\section*{Squeeze-out of molten Sn from a Cu seal ring: limits and scaling}

\subsection*{Model and reference case}

A melt layer of thickness $h(t)$ lies between the flat, parallel faces of two Cu rings of width $W$, mean radius $R$ and height $d$. At $t=0$ the melt is at rest and $h=h_0$. From then on the rings are pressed together so that the melt pressure $p$, measured from ambient, has a constant mean $P$ over the face. The melt is incompressible and Newtonian, with viscosity $\eta$, density $\rho$ and surface tension $\gamma$. It does not slip on the faces, and gravity is left out. The faces neither dissolve nor grow before a time $t_f$, when solidification ends the flow.

The coordinate $x$ runs across the ring from its centre line and $z$ upward from the lower face; the corresponding velocities are $u$ and $w$. A dot denotes a time derivative, and $V=-\dot h$ is the closing speed.

Our reference case has $W$ = 200~$\mu$m, $R$ = 1~mm, $d$ = 10~$\mu$m, $h_0$ = 2~$\mu$m and $P$ = 1~MPa. The molten Sn is represented by a model liquid with the assumed values $\eta$ = 0.002~Pa\,s, $\rho$ = 7000~kg/m$^3$ and $\gamma$ = 0.5~N/m, and with an assumed $t_f$ = 0.1~s. The numbers on this page are results for this model.

\subsection*{Dimensional analysis}

Let $c$ be the elastic widening of the gap per unit pressure. The ten quantities $h$, $t$, $h_0$, $W$, $R$, $\eta$, $\rho$, $\gamma$, $P$ and $c$ involve three dimensions, so Buckingham's theorem gives seven groups. We choose
\begin{equation}
\begin{gathered}
H=\frac{h}{h_0},\qquad s=\frac{t}{\tau},\qquad \epsilon=\frac{h_0}{W},\qquad \tau=\frac{\eta W^2}{2Ph_0^2},\\
\mathrm{Re}_0=\frac{\rho Ph_0^4}{\eta^2W^2},\qquad K=\frac{2\gamma}{Ph_0},\qquad \lambda=\frac{W}{2R},\qquad D=\frac{cP}{h_0}.
\end{gathered}
\end{equation}
Dimensions leave the power of $\epsilon$ in $\tau$ open; the force balance fixes it. Volume conservation gives $u\sim VW/h$, and $P/W\sim\eta u/h^2$ then gives $V\sim Ph^3/(\eta W^2)$, so that $h_0/V\sim\tau$ at the start. The ratio of inertial to viscous force is $\rho hV/\eta$, which at this speed is $\mathrm{Re}=\mathrm{Re}_0H^4$. The groups $K$, $\lambda$ and $D$ measure edge capillarity, ring curvature and wall compliance.

We assume $\epsilon\ll1$ throughout and use the thin-film equations, in which $p$ is independent of $z$. For a straight strip they are
\begin{equation}\label{eq:film}
\rho\,(\partial_tu+u\,\partial_xu+w\,\partial_zu)=-\partial_xp+\eta\,\partial_z^2u,\qquad \partial_xu+\partial_zw=0 .
\end{equation}
We first solve them for $\mathrm{Re}_0=K=\lambda=D=0$ and then restore these four groups one at a time.

\subsection*{The basic law and its time limits}

Without inertia, Eq.~\eqref{eq:film} gives $u=-z(h-z)\,\partial_xp/(2\eta)$. The flux per unit length of ring must carry away the melt displaced between the centre line and $x$:
\begin{equation}\label{eq:flux}
-\frac{h^3}{12\eta}\,\partial_xp=Vx .
\end{equation}
With $p=0$ at $x=\pm W/2$, the pressure is $p=6\eta V(W^2/4-x^2)/h^3$. Its mean, after an integration by parts, is
\begin{equation}\label{eq:mean}
P=-\frac1W\int_{-W/2}^{W/2}x\,\partial_xp\,dx=\frac{\eta W^2V}{h^3}.
\end{equation}
We write $V_0=Ph^3/(\eta W^2)$ for this closing speed. Integration at constant $P$ gives the basic law,
\begin{equation}\label{eq:law}
\frac1{h^2}-\frac1{h_0^2}=\frac{2Pt}{\eta W^2},\qquad\text{or}\qquad H=(1+s)^{-1/2}.
\end{equation}
Its two limits are
\begin{equation}
H=1-\frac s2+\frac{3s^2}{8}-\dots\quad(s\ll1),\qquad
H=s^{-1/2}\Bigl(1-\frac1{2s}+\dots\Bigr)\quad(s\gg1).
\end{equation}
The leading terms cross at $s=1$, and half the melt has left at $s=3$. At late times $h\simeq W\sqrt{\eta/(2Pt)}$, which is independent of $h_0$: halving the remaining layer takes four times the pressure or four times the time. The time scale $\tau$ grows as $W^2$ at fixed pressure and as $W^3$ at fixed force per unit length, $PW$.

For the reference case $\tau$ = 10~$\mu$s. Equation~\eqref{eq:law} gives $h=h_0/2$ after 30~$\mu$s and $h$ = 20.0~nm at $t_f$.

\subsection*{Inertia}

\paragraph{Small Reynolds number.}
Put $\zeta=z/h$, $g=6\zeta(1-\zeta)$ and $G=3\zeta^2-2\zeta^3$. The viscous flow is $u=(Vx/h)\,g$, $w=-VG$, and its acceleration is
\begin{equation}
a=x\Bigl[-\frac{\ddot h}{h}\,g+\frac{\dot h^2}{h^2}\,\bigl(g+\zeta g'+g^2-Gg'\bigr)\Bigr],
\end{equation}
where a prime denotes $d/d\zeta$. For a given $h(t)$, the first corrections obey $\eta\,\partial_z^2u_1=\partial_xp_1+\rho a$, where $u_1$ vanishes on both faces and carries no net flux. Multiply by $g$ and integrate across the gap. The left side drops out after two integrations by parts, because $g$ vanishes on the faces and $g''$ is constant. Hence $\partial_xp_1=-\rho\int_0^1ga\,d\zeta$. The two terms of $a$ give the integrals $6/5$ and $102/35$, and the mean pressure becomes
\begin{equation}\label{eq:inertia}
P=-\frac{\eta W^2\dot h}{h^3}+\rho W^2\Bigl(\frac{17}{70}\,\frac{\dot h^2}{h^2}-\frac1{10}\,\frac{\ddot h}{h}\Bigr).
\end{equation}
Inserting the leading-order values $\dot h=-V_0$ and $\ddot h=3V_0^2/h$ in the bracket yields
\begin{equation}\label{eq:rateRe}
V=V_0\Bigl(1+\frac{2}{35}\,\mathrm{Re}+\dots\Bigr).
\end{equation}
Once the flow is established, inertia therefore speeds up the thinning.

The start from rest has the opposite effect. It lasts a time of order $\rho h_0^2/\eta$, that is $s\sim\mathrm{Re}_0$, during which the gap stays at $h_0$ and the convective terms drop out to leading order. Let $u_\infty=\bar u\,g$ be the steady profile that $u$ approaches. Integrating the remaining linear equation over time shows that $\phi=\int_0^\infty(u_\infty-u)\,dt$ obeys $\eta\,\partial_z^2\phi=-\rho u_\infty$, with $\phi=0$ on the faces. Thus $\phi=(\rho h_0^2\bar u/\eta)(\zeta/2-\zeta^3+\zeta^4/2)$, and its mean divided by $\bar u$ is a delay
\begin{equation}
t_d=\frac{\rho h_0^2}{10\eta}=\frac{\mathrm{Re}_0}{5}\,\tau .
\end{equation}
Integrating Eq.~\eqref{eq:rateRe} with this delay gives, to first order in $\mathrm{Re}_0$ and for $s\gg\mathrm{Re}_0$,
\begin{equation}
\frac1{H^2}=1+s-\mathrm{Re}_0\Bigl[\frac17+\frac{2}{35(1+s)}\Bigr].
\end{equation}
The layer recovers part of the delay, and a lag of $\mathrm{Re}_0\tau/7$ remains at late times.

\paragraph{Large Reynolds number.}
Without viscosity the melt moves as a plug, $u=Vx/h$. Equation~\eqref{eq:film} then gives $P=(\rho W^2/12)\,h\,d^2(1/h)/dt^2$, whose solution from rest is
\begin{equation}
h=\frac{h_0}{\cosh(t/t_i)},\qquad t_i=W\sqrt{\frac{\rho}{12P}} .
\end{equation}
The leading correction comes from the boundary layers. By Stokes' solution for a flat wall, a step $\Delta u$ in the plug speed leaves a flux deficit $2\Delta u\sqrt{\eta t/(\pi\rho)}$ at each face a time $t$ later. For $t\ll t_i$ the plug speed rises linearly, and superposing the steps at both faces multiplies $V$ by
\begin{equation}
1-\frac{8}{3h_0}\sqrt{\frac{\eta t}{\pi\rho}}=1-\frac{8}{3\sqrt\pi}\Bigl(\frac{t}{t_i}\Bigr)^{1/2}(12\,\mathrm{Re}_0)^{-1/4}.
\end{equation}

\paragraph{Crossover.}
The inviscid rate $V/h$ tends to $1/t_i$. We define the crossover by equating this to the viscous rate $V_0/h$, which gives $\mathrm{Re}=12$, or
\begin{equation}
h_i=\Bigl(\frac{12\eta^2W^2}{\rho P}\Bigr)^{1/4}.
\end{equation}
The inviscid rate is the slower of the two above $h_i$, and the viscous rate is the slower below it. The reference case has $\mathrm{Re}_0$ = 0.700, $h_i$ = 4.07~$\mu$m and $t_d$ = 1.40~$\mu$s.

\subsection*{Edge capillarity}

We assume that each meniscus stays pinned at the two ring corners (wetted faces, completely non-wetting side walls). We also take the expelled melt to be in static equilibrium, uniform along the ring and clear of other surfaces. By the Young--Laplace law its outline is a circular arc, with half-angle $\alpha$ and radius $r=h/(2\sin\alpha)$, and it holds the edge at the pressure $p_e=\gamma/r$. The segment area $r^2(\alpha-\sin\alpha\cos\alpha)$ equals the area $W(h_0-h)/2$ expelled on each side. Since $p_e$ adds uniformly to the pressure in the gap,
\begin{equation}\label{eq:cap}
V=V_0\Bigl(1-\frac{K\sin\alpha}{H}\Bigr),\qquad
1-H=\frac{\epsilon H^2}{2}\,\frac{\alpha-\sin\alpha\cos\alpha}{\sin^2\alpha}.
\end{equation}
To leading order in $\epsilon$, the edge pressure peaks when the arc is a semicircle, at $1-H=\pi\epsilon/4$. The crossover is therefore a threshold at $K=1$, corresponding to the pressure
\begin{equation}
P_\gamma=\frac{2\gamma}{h_0}.
\end{equation}

\paragraph{Large $K$.}
For $K>1$ the flow stops before the peak, at $\sin\alpha=1/K$ to leading order in $\epsilon$. Expanding the second part of Eq.~\eqref{eq:cap} for $K\gg1$ gives the final loss of thickness,
\begin{equation}
1-H=\frac{\epsilon}{3K}\Bigl(1+\frac{3}{10K^2}+\dots\Bigr).
\end{equation}

\paragraph{Small $K$.}
For $K<1$ the meniscus passes the peak and swells into a bead. Once $1-H\gg\epsilon$, the angle $\alpha$ approaches $\pi$ and $\pi r^2\simeq W(h_0-h)/2$, so
\begin{equation}\label{eq:rateK}
V\simeq V_0\Bigl(1-K\sqrt{\frac{\pi\epsilon}{2(1-H)}}\Bigr).
\end{equation}
The correction thus decreases as the bead grows, and it is of order $K\sqrt\epsilon$ once $1-H$ is of order one. The reference case has $\epsilon$ = 0.0100, $K$ = 0.500 and $P_\gamma$ = 0.500~MPa. The bead diameter tends to 16.0~$\mu$m, less than the combined ring height $2d$, so the bead fits between the wafers.

\subsection*{Ring curvature}

For an annulus with radii $R_1=R-W/2$ and $R_2=R+W/2$ and radial coordinate $y$, volume conservation reads $y^{-1}\partial_y(y\,\partial_yp)=-12\eta V/h^3$. The solution that vanishes at both edges is
\begin{equation}
p=\frac{3\eta V}{h^3}\Bigl[R_2^2-y^2-(R_2^2-R_1^2)\,\frac{\ln(R_2/y)}{\ln(R_2/R_1)}\Bigr].
\end{equation}
Averaging over the annulus gives
\begin{equation}\label{eq:ring}
V=\frac{V_0}{\Phi},\qquad \Phi=\frac{3}{4\lambda^2}\Bigl(1+\lambda^2-\frac{\lambda}{\operatorname{artanh}\lambda}\Bigr).
\end{equation}
Curvature therefore replaces $\tau$ by $\Phi\tau$ and preserves the form of Eq.~\eqref{eq:law}. The limits are
\begin{equation}
\Phi=1+\frac{\lambda^2}{15}+\dots\quad(\lambda\ll1),\qquad
\Phi\simeq\frac32-\frac{3}{2\ln(R_2/R_1)}\quad(\lambda\to1).
\end{equation}
The second limit is a disc of radius $W$ with a vanishing central drain. It is approached logarithmically, and the halfway value $\Phi=5/4$ is reached at $\lambda$ = 0.994. The reference ring has $\lambda$ = 0.100.

\subsection*{Compliance of the copper}

We model each ring as a Cu crystal with [001] normal to the face, on a rigid base, with $d\ll W$ and no lateral strain. It shortens locally by $pd/C_{11}$, so $c=2d/C_{11}$. We use the compiled room-temperature value $C_{11}$ = 168.3~GPa (listed by Blaschke) and assume that it holds at the bonding temperature.

Let $h$ now denote the mean gap, and put $\delta=cP=Dh_0$. The local gap is $h+c(p-P)$. For $\delta\ll h$ and an established flow we insert the rigid-wall pressure $p=\tfrac32P(1-\xi^2)$, with $\xi=2x/W$, and obtain $h+\delta(1-3\xi^2)/2$. This deformation is constant in time, so the flux remains $Vx$ to first order. Using the local gap in Eq.~\eqref{eq:flux} and averaging as in Eq.~\eqref{eq:mean} gives
\begin{equation}\label{eq:elastic}
P\simeq\eta W^2V\int_0^1\frac{3\xi^2\,d\xi}{[h+\delta(1-3\xi^2)/2]^3},\qquad
V=V_0\Bigl(1-\frac{6\delta}{5h}+\dots\Bigr).
\end{equation}
The flow slows because the gap is narrowest at the edges, where the flux is largest. In the opposite regime the edge gap, $h-\delta$, closes at $h=\delta$, which ends the range in which the melt alone carries the load. For the reference case $\delta$ = 0.119~nm.

\subsection*{The viscous window}

The melt leaves the ring if $P>P_\gamma$, and it starts on the viscous side of the inertial crossover if $\mathrm{Re}_0<12$. Together these conditions read
\begin{equation}
\frac{2\gamma}{h_0}<P<P_i=\frac{12\eta^2W^2}{\rho h_0^4}.
\end{equation}
The upper bound falls faster with $h_0$ than the lower one, so the window closes at
\begin{equation}
h_*=\Bigl(\frac{6\eta^2W^2}{\rho\gamma}\Bigr)^{1/3}.
\end{equation}
For $h_0>h_*$, a pressure above $P_\gamma$ gives $h_i<(h_*^3h_0)^{1/4}<h_0$. The reference case has $h_*$ = 6.50~$\mu$m, and its pressure lies inside the window from 0.500 to 17.1~MPa. The leading corrections to its closing speed at $h=h_0/2$, each taken alone, are as follows.

\begin{center}
\begin{tabular}{lllr}
Effect & Crossover & Equation & Change of $V$ \\
\hline
Inertia & $\mathrm{Re}=12$ & \eqref{eq:rateRe} & $+$0.25\,\% \\
Edge capillarity & $K=1$ & \eqref{eq:rateK} & $-$8.9\,\% \\
Ring curvature & $\Phi=5/4$ & \eqref{eq:ring} & $-$0.067\,\% \\
Compliance & $h=\delta$ & \eqref{eq:elastic} & $-$0.014\,\% \\
\end{tabular}
\end{center}

Capillarity is the largest of the four. At the thickness reached at $t_f$ it lowers $V$ by 6.3\,\%, while the compliance correction has grown to 0.71\,\%.

By Eq.~\eqref{eq:law}, viscosity alone retains half the melt until $t_f$ if $P\le3\eta W^2/(2h_0^2t_f)$, which is 300~Pa. Without inertia, the pinned meniscus limits the loss to 0.79\,\% of the layer for pressures up to the higher value $P_\gamma$ = 0.500~MPa. For the reference values, with inertia neglected, the meniscus therefore retains the melt until solidification under a larger load than viscosity alone does.

The plot below shows the three limiting pressures against $h_0$ for $W$ = 200~$\mu$m, $t_f$ = 0.1~s and the model liquid. The viscous window lies above $P_\gamma\propto h_0^{-1}$ and below $P_i\propto h_0^{-4}$; it contains the reference case and closes where the two lines cross, at $h_*$ = 6.50~$\mu$m. The lowest line, the pressure up to which viscosity alone retains half the melt until $t_f$, stays far below $P_\gamma$ over the whole range shown.

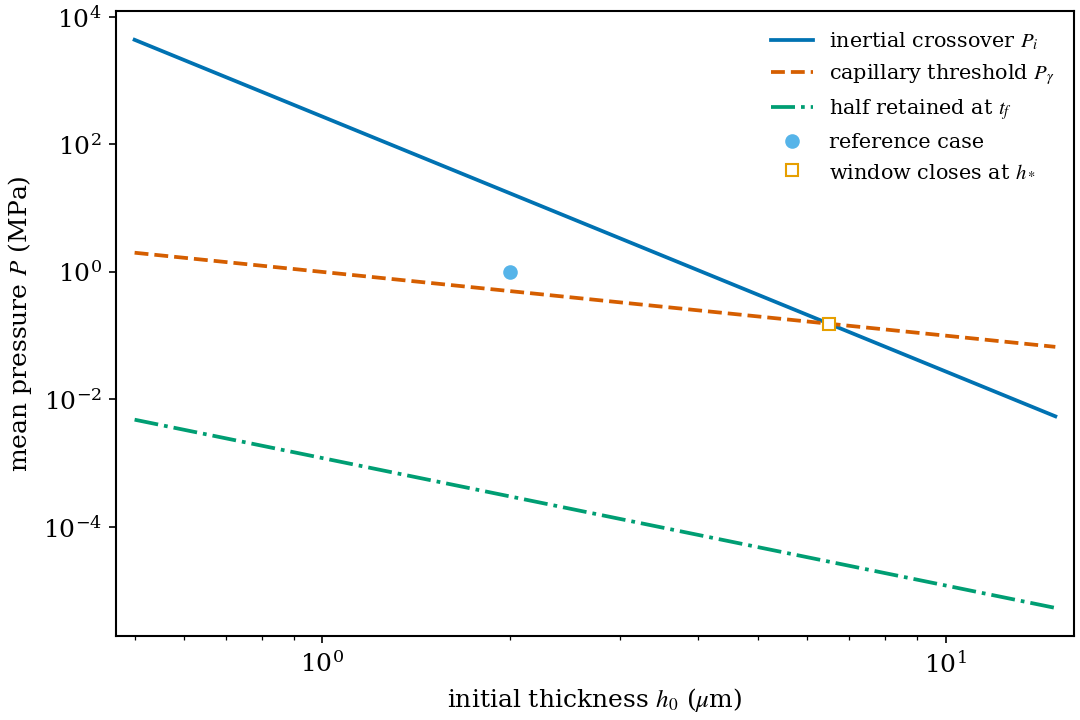

